# Frozen mixtures of nuclear-spin isomers: heat capacity and residual entropy

## Premises

**Student:** A partition function is a sum over all states of the molecule, and the heat capacity and entropy follow from it. How can they depend on the way a sample of hydrogen was prepared?

**Lecturer:** A single Boltzmann sum presupposes that the molecules can pass between all the states in it. We shall take a model in which they cannot. These are its premises.

1. The gas has a large number $N$ of independent molecules and is dilute enough for Maxwell–Boltzmann counting. Translation separates from the internal motion.
2. Each molecule has two identical nuclei of mass $m$ and spin $I$. It stays in one ${}^1\Sigma_g^+$ electronic state and one vibrational state, both unchanged by exchange of the nuclei.
3. It turns as a rigid rotor of bond length $r$ and moment of inertia $mr^2/2$. Its energy depends on neither the orientation quantum number $M$ nor the nuclear spin state.
4. Collisions neither act on the nuclear spins nor swap nuclei between molecules.
5. Collisions bring translation and rotation to equilibrium at temperature $T$, as far as premise 4 allows. Spin states of the same exchange symmetry start out equally populated.

By premise 3 the levels are

$$E_J=k\theta\,J(J+1),\qquad \theta=\frac{\hbar^2}{mr^2k},\qquad J=0,1,2,\dots \tag{1}$$

with $2J+1$ values of $M$ each. Here $k$ is Boltzmann's constant, and $R=N_Ak$ will be the gas constant. By H₂ I mean this model with $I=1/2$, and by D₂ the model with $I=1$.

## Two classes of molecules

**Student:** You have just removed the nuclear spin from the energy. Then it should multiply the partition function by a constant and leave the heat capacity alone.

**Lecturer:** It still decides which levels exist. Put $n=2I+1$. The two spins have $n^2$ product states $|a,b\rangle$. Let $P$ be the operator that swaps them, with eigenvalues $p=\pm1$. The $n$ states $|a,a\rangle$ are symmetric. Each of the $n(n-1)/2$ pairs with $a\ne b$ gives one symmetric and one antisymmetric combination, $|a,b\rangle\pm|b,a\rangle$. So there are $n(n+1)/2$ symmetric states, called ortho, and $n(n-1)/2$ antisymmetric states, called para.

Exchanging the nuclei also reverses the molecular axis, which multiplies the rotational function $Y_{JM}$ by $(-1)^J$. The other factors are unchanged, by premise 2. The spin–statistics theorem requires the whole state to be multiplied by $(-1)^{2I}$, so

$$p\,(-1)^J=(-1)^{2I}. \tag{2}$$

The molecules therefore fall into two classes. I label them $i=+$ for even $J$ and $i=-$ for odd $J$. Let $w_i$ be the number of spin states that (2) allows in class $i$, so that $w_++w_-=n^2$. The lowest level of the class has $J_+=0$ or $J_-=1$, and its degeneracy is

$$g_i=w_i\,(2J_i+1). \tag{3}$$

| Molecule | Class | Name | $w_i$ | $J_i$ | $g_i$ |
|---|---|---|---|---|---|
| H₂ | even $J$ | para | 1 | 0 | 1 |
| H₂ | odd $J$ | ortho | 3 | 1 | 9 |
| D₂ | even $J$ | ortho | 6 | 0 | 6 |
| D₂ | odd $J$ | para | 3 | 1 | 9 |

**Student:** But collisions change $J$. What stops a molecule in $J=1$ from dropping to $J=0$ as the gas cools?

**Lecturer:** By premises 3 and 4 the Hamiltonian, collisions included, does not act on the nuclear spins. It therefore commutes with the $P$ of each molecule, and $p$ is conserved. By (2), $J$ can then change by even numbers but not by odd ones. The numbers $N_+$ and $N_-$ of molecules in the two classes are constants, and so are the mole fractions $x_i=N_i/N$. This is what "frozen" means. The population of each spin state is conserved too, so the equal populations of premise 5 stay equal.

## Free energy and heat capacity

**Student:** Then I need a separate Boltzmann sum for each class:

$$z_+=\sum_{J\ \mathrm{even}}(2J+1)\,e^{-\theta J(J+1)/T},\qquad z_-=\sum_{J\ \mathrm{odd}}(2J+1)\,e^{-\theta J(J+1)/T},$$

and with the spin states included, $q_i=w_iz_i$. Why can I not simply add $q_+$ and $q_-$?

**Lecturer:** Adding them would let each molecule choose its class. With $N_+$ and $N_-$ fixed we have a mixture of two ideal gases. They have the same molecular mass, hence the same translational partition function $q_{\mathrm{tr}}$, and premise 1 gives

$$Q=\prod_i\frac{(q_{\mathrm{tr}}\,q_i)^{N_i}}{N_i!}.$$

Use Stirling's formula for large numbers, $\ln N_i!\simeq N_i\ln N_i-N_i$, and write $N_i=x_iN$:

$$\ln Q=N\left(\ln\frac{q_{\mathrm{tr}}}{N}+1\right)+\sum_iN_i\ln\frac{q_i}{x_i}.$$

The first term belongs to a gas of structureless particles and is the same for every composition. The second is the internal part, due to rotation and nuclear spin. From here on $F$, $U$ and $S$ denote internal parts per mole. Multiplying the second term by $-kT$ and taking $N=N_A$ gives

$$F=-RT\sum_ix_i\ln\frac{q_i}{x_i}, \tag{4}$$

where an empty class contributes zero, because $x\ln x\to0$ as $x\to0$.

Now take $S=-\partial F/\partial T$ at fixed $x_i$. With the definitions

$$U_i=RT^2\,\frac{d\ln q_i}{dT},\qquad S_i=R\ln q_i+\frac{U_i}{T}$$

for the pure classes, the result is

$$S=\sum_ix_iS_i-R\sum_ix_i\ln x_i,\qquad U=F+TS=\sum_ix_iU_i. \tag{5}$$

The $x_i$ do not depend on $T$, so one more derivative gives the rotational heat capacity:

$$\boxed{C_{\mathrm{rot}}=\frac{dU}{dT}=\sum_ix_iC_i},\qquad C_i=\frac{dU_i}{dT}. \tag{6}$$

**Student:** That is of no use until I can evaluate $C_i$.

**Lecturer:** Put $y=J(J+1)$, and let $\langle\cdots\rangle_i$ be the average over class $i$ with the weights $(2J+1)e^{-\theta y/T}/z_i$. Differentiating an exponential with respect to $T$ brings down $\theta y/T^2$. Hence $d\ln q_i/dT=\theta\langle y\rangle_i/T^2$, and the quotient rule gives $d\langle y\rangle_i/dT=\theta(\langle y^2\rangle_i-\langle y\rangle_i^2)/T^2$. Thus

$$U_i=R\theta\,\langle y\rangle_i,\qquad C_i=R\left(\frac{\theta}{T}\right)^2\left(\langle y^2\rangle_i-\langle y\rangle_i^2\right). \tag{7}$$

The spin weight $w_i$ has dropped out, as you expected of a constant factor. The spins act on the heat capacity through the restriction on $J$ and through the $x_i$.

**Student:** A gas in full equilibrium also consists of even and odd molecules. Why does (6) not hold for it?

**Lecturer:** Drop premise 4, keep the levels, and let the composition minimise $F$. With $x_+=1-x_-$, equation (4) gives

$$\frac{\partial F}{\partial x_-}=RT\ln\frac{x_-\,q_+}{x_+\,q_-}.$$

The second derivative, $RT/(x_+x_-)$, is positive, so the zero of the first is the minimum:

$$x_i^{\mathrm{eq}}=\frac{q_i}{q_++q_-},\qquad F_{\mathrm{eq}}=-RT\ln(q_++q_-). \tag{8}$$

That is your single Boltzmann sum. Its composition moves with temperature. Differentiating $\ln(x_-^{\mathrm{eq}}/x_+^{\mathrm{eq}})=\ln q_--\ln q_+$ gives

$$\frac{dx_-^{\mathrm{eq}}}{dT}=x_+^{\mathrm{eq}}x_-^{\mathrm{eq}}\,\frac{U_--U_+}{RT^2}.$$

The derivative of $U_{\mathrm{eq}}=\sum_ix_i^{\mathrm{eq}}U_i$ now contains the extra term $(U_--U_+)\,dx_-^{\mathrm{eq}}/dT$, so

$$C_{\mathrm{eq}}=\sum_ix_i^{\mathrm{eq}}C_i+x_+^{\mathrm{eq}}x_-^{\mathrm{eq}}\,\frac{(U_--U_+)^2}{RT^2}. \tag{9}$$

The last term is the heat taken up per kelvin in converting one class into the other. It cannot be negative, and it is absent in the frozen gas.

## The normal mixture

**Student:** So the $x_i$ are free parameters. What fixes them?

**Lecturer:** The preparation. The *normal* mixture is defined as the one that is brought to equilibrium in the limit $T/\theta\to\infty$ and then frozen. To find it, put $t=T/\theta$ and $u=(J+\tfrac12)/\sqrt t$. Within either class $J$ advances by 2, so $u$ advances by $\Delta u=2/\sqrt t$. Then $2J+1=t\,u\,\Delta u$ and $y/t=u^2-1/(4t)$, which gives

$$z_i=t\,e^{1/(4t)}\sum u\,e^{-u^2}\Delta u.$$

As $t\to\infty$ the step shrinks to zero, and the Riemann sum of either class tends to the same integral. The same holds for the sum in $U_i/RT=\langle y\rangle_i/t$:

$$\frac{z_i}{t}\to\int_0^\infty u\,e^{-u^2}du=\frac12,\qquad \frac{U_i}{RT}\to\frac{\int_0^\infty u^3e^{-u^2}du}{\int_0^\infty u\,e^{-u^2}du}=1. \tag{10}$$

Thus $z_+/z_-\to1$, and (8) gives the normal composition

$$x_i=\frac{w_i}{n^2}. \tag{11}$$

Normal H₂ has $x_+=1/4$ and $x_-=3/4$. Normal D₂ has $x_+=2/3$ and $x_-=1/3$.

## The entropy left at low temperature

**Student:** Now cool it. The odd molecules are stuck at $J=1$ with an energy $2R\theta$ per mole. Then the term $U_-/T$ in $S_-$ diverges.

**Lecturer:** It is cancelled by the logarithm. Take the lowest level out of each sum, with $y_i=J_i(J_i+1)$:

$$q_i=g_i\,e^{-\theta y_i/T}\,(1+\delta_i),$$

$$\delta_+=5e^{-6\theta/T}+\dots,\qquad \delta_-=\tfrac73e^{-10\theta/T}+\dots$$

With a prime for $d/dT$, the definition of $U_i$ gives $U_i=R\theta y_i+RT^2\delta_i'/(1+\delta_i)$. In $S_i$ the term $-R\theta y_i/T$ from $R\ln q_i$ cancels the term $+R\theta y_i/T$ from $U_i/T$, leaving

$$S_i=R\ln g_i+R\ln(1+\delta_i)+\frac{RT\,\delta_i'}{1+\delta_i}.$$

Each term of $\delta_i$ is a constant times $e^{-a/T}$ with $a\ge6\theta$, and each term of $T\delta_i'$ is a constant times $(a/T)e^{-a/T}$. Below $T=6\theta$ all these terms fall monotonically to zero on cooling, so their convergent sums do too. Hence $S_i\to R\ln g_i$, and (5) gives the residual entropy

$$\boxed{S_0=\lim_{T\to0}S=-R\sum_ix_i\ln\frac{x_i}{g_i}}. \tag{12}$$

**Student:** I object to that limit. You assumed a dilute classical gas, and then you sent the temperature to zero.

**Lecturer:** The internal free energy (4) does not contain the volume. At each temperature we may choose a volume large enough for premise 1 to hold, and the internal entropy is unaffected by the choice. Equation (12) is the limit of that internal part.

**Student:** I also distrust the mixing term. All these molecules are made of the same particles. Are you not counting permutations of identical things?

**Lecturer:** The two classes are orthogonal internal states, so interchanging an even molecule with an odd one gives a different state of the gas. We can count directly. In the dilute gas the $N$ molecules occupy $N$ different translational states. There are $N!/(N_+!\,N_-!)$ ways to choose which of these carry even molecules, and each molecule then has $g_i$ lowest internal states. The number of possibilities is

$$W=\frac{N!}{N_+!\,N_-!}\;g_+^{N_+}\,g_-^{N_-}.$$

Stirling's formula gives $k\ln W=-Nk\sum_ix_i\ln(x_i/g_i)$, which for one mole is (12). So $S_0$ measures the number of lowest states compatible with the frozen composition.

If conversion is allowed, (8) gives $x_-^{\mathrm{eq}}\to0$ on cooling, and the entropy tends to $R\ln g_+$ instead. That is zero for H₂. For D₂ it is $R\ln6$, the spin degeneracy retained by premise 3.

**Student:** Let me put in the normal mixture. By (3) and (11), $x_i/g_i=1/[n^2(2J_i+1)]$. The factor $2J_i+1$ is 1 for the even class and 3 for the odd class, and the $x_i$ add up to one. So

$$S_0=R\ln n^2+x_-R\ln3,$$

and for the two molecules

$$S_0(\text{normal H}_2)=R\ln4+\tfrac34R\ln3,\qquad S_0(\text{normal D}_2)=R\ln9+\tfrac13R\ln3. \tag{13}$$

**Lecturer:** Yes. These are 18.4 and 21.3 J/(mol K), whatever the value of $\theta$.

## Calorimetric and conventional entropy

**Student:** Then an entropy obtained from heat capacities must be too small by the whole of (13).

**Lecturer:** Too small compared with $S$, yes. The definition of $S_i$ gives $dS_i/dT=U_i/T^2+C_i/T-U_i/T^2=C_i/T$, and the mixing term in (5) is constant. Define the calorimetric entropy of the internal motion as the integral of $C_{\mathrm{rot}}/T$. Then

$$S_{\mathrm{cal}}(T)=\int_0^T\frac{C_{\mathrm{rot}}(T')}{T'}\,dT'=S(T)-S_0=\sum_ix_i\,(S_i-R\ln g_i). \tag{14}$$

The *conventional* entropy, however, is not $S$. It is defined as the entropy of the equilibrium gas less $R\ln(2I+1)$ for each mole of nuclei. By (8),

$$S_{\mathrm{conv}}=S_{\mathrm{eq}}-R\ln n^2,\qquad S_{\mathrm{eq}}=R\ln(q_++q_-)+\frac{U_{\mathrm{eq}}}{T}. \tag{15}$$

**Student:** What entitles you to subtract part of an entropy?

**Lecturer:** The amount subtracted is a fixed quantity per nucleus. A chemical reaction conserves the nuclei of each kind, so the subtraction cancels from every reaction entropy.

Now compare (14) with (15) at high temperature. Write

$$S_*(T)=R\left(\ln\frac{T}{2\theta}+1\right),$$

and let $\simeq$ mean that the difference of the two sides vanishes as $T/\theta\to\infty$. By (10), $q_i/t\to w_i/2$ and $U_i/T\to R$, so

$$S_i\simeq S_*+R\ln w_i,\qquad S_{\mathrm{eq}}\simeq S_*+R\ln n^2,\qquad S_{\mathrm{conv}}\simeq S_*.$$

Insert the first of these in (14) and use $g_i/w_i=2J_i+1$:

$$S_{\mathrm{cal}}\simeq S_*-R\sum_ix_i\ln(2J_i+1)=S_*-x_-R\ln3.$$

Under premises 1 to 5, a frozen mixture of any composition therefore obeys

$$\boxed{S_{\mathrm{conv}}-S_{\mathrm{cal}}\to x_-R\ln3\qquad(T/\theta\to\infty)}. \tag{16}$$

For normal H₂ the shortfall is $\tfrac34R\ln3$, or 6.85 J/(mol K). For normal D₂ it is $\tfrac13R\ln3$, or 3.04 J/(mol K). The terms $R\ln4$ and $R\ln9$ of (13) do not appear, because the convention has removed them already.

**Student:** The odd class has three spin states in both molecules. Is that the 3 in the logarithm?

**Lecturer:** No, the spin weights cancelled in $g_i/w_i$. The 3 counts the orientations $M=-1,0,1$ of the level $J=1$. Premise 3 keeps them degenerate, so no heat is given off on cooling that would remove their entropy, and premise 4 keeps the molecules from leaving them for $J=0$.

## Numerical illustration: pure para-H₂

**Student:** Then pure para-H₂ should show neither effect. It has $x_+=1$ and $w_+=g_+=1$, so (12) gives $S_0=0$ and (16) gives no shortfall. Equations (6) and (14) reduce to

$$C_{\mathrm{rot}}=C_+,\qquad S_{\mathrm{cal}}=S_+=R\left(\ln z_++\frac{\theta}{T}\langle y\rangle_+\right).$$

**Lecturer:** Let us evaluate them. Take $m$ = 1.008 amu and an assumed bond length of 0.75 Å, so that the numbers are those of the model rotor. Equation (1) gives $\theta$ = 85.6 K. We carry the sums through $J=25$.

At 150 K the terms of $z_+$ with $J=0$, 2 and 4 are 1, 0.163 and 1.00 × 10⁻⁴. The sum is $z_+$ = 1.163, and the averages are $\langle y\rangle_+$ = 0.8435 and $\langle y^2\rangle_+$ = 5.085. Equation (7) then gives $C_+/R$ = 1.423, and your formula gives $S_{\mathrm{cal}}/R$ = 0.632. Integrating $C_+/(RT)$ numerically up to this temperature gives 0.632 as well.

The table repeats the calculation at other temperatures. It includes $C_{\mathrm{eq}}$ from (9) and $S_{\mathrm{conv}}$ from (15), both for equilibrium H₂ with the same $\theta$.

Compared with frozen para, ortho and normal H₂, the equilibrium gas takes up heat at much lower temperatures, as the plot of the heat capacities for $\theta$ = 85.6 K shows. By (6) every frozen mixture lies between the curves of the two pure classes, the normal one at $\tfrac14C_++\tfrac34C_-$. The equilibrium curve peaks far above both, near 50 K, because of the conversion term in (9), and all four curves approach $R$ at high temperature.

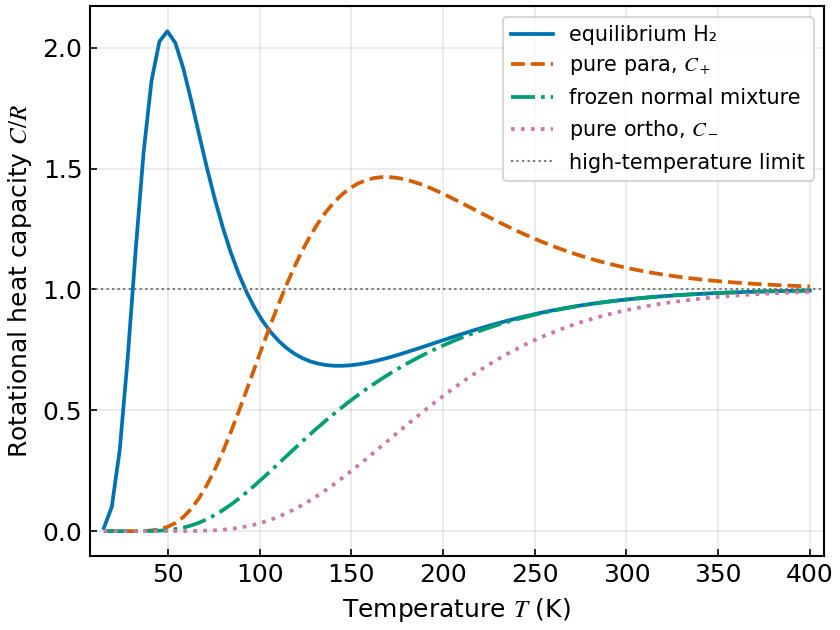

| $T$ (K) | $C_+/R$ | $C_{\mathrm{eq}}/R$ | $S_{\mathrm{cal}}/R$ | $S_{\mathrm{conv}}/R$ | $(S_{\mathrm{conv}}-S_{\mathrm{cal}})/R$ |
|---|---|---|---|---|---|
| 50 | 0.018 | 2.067 | 0.002 | -0.350 | −0.35 |
| 100 | 0.733 | 0.888 | 0.176 | 0.698 | 0.52 |
| 150 | 1.423 | 0.687 | 0.632 | 0.999 | 0.37 |
| 300 | 1.089 | 0.958 | 1.548 | 1.567 | 0.019 |
| 600 | 1.001 | 1.000 | 2.254 | 2.254 | 1.1 × 10⁻⁵ |

**Student:** The first row looks wrong. The equilibrium gas has a far larger heat capacity than the para gas, and its conventional entropy is negative.

**Lecturer:** The first excitation open to the para gas is $J=2$, at $6k\theta$. The equilibrium gas can also reach $J=1$, at $2k\theta$, by conversion. In that row the conversion term of (9) contributes 2.053 to $C_{\mathrm{eq}}/R$, which is nearly all of it. As for the sign, $S_{\mathrm{eq}}$ tends to zero on cooling while (15) still subtracts $R\ln4$, so $S_{\mathrm{conv}}$ must turn negative. Equation (16) concerns the opposite limit, and the last two rows show the difference approaching the zero it predicts for $x_-=0$.

**Student:** Does that agreement mean that hot para-H₂ has the same entropy as the hot equilibrium gas?

**Lecturer:** No. Since $S_0=0$, the calorimetric entropy of para-H₂ is its whole internal entropy, 18.74 J/(mol K) at 600 K. The equilibrium gas at that temperature has 30.27 J/(mol K). The difference, 11.53 J/(mol K), is $R\ln4$ to the figures shown: the para gas uses one of the four nuclear spin states, and the hot equilibrium gas uses all four equally. The convention subtracts this same $R\ln4$, and so the calorimetric entropy of pure para-H₂ reaches the conventional value at high temperature.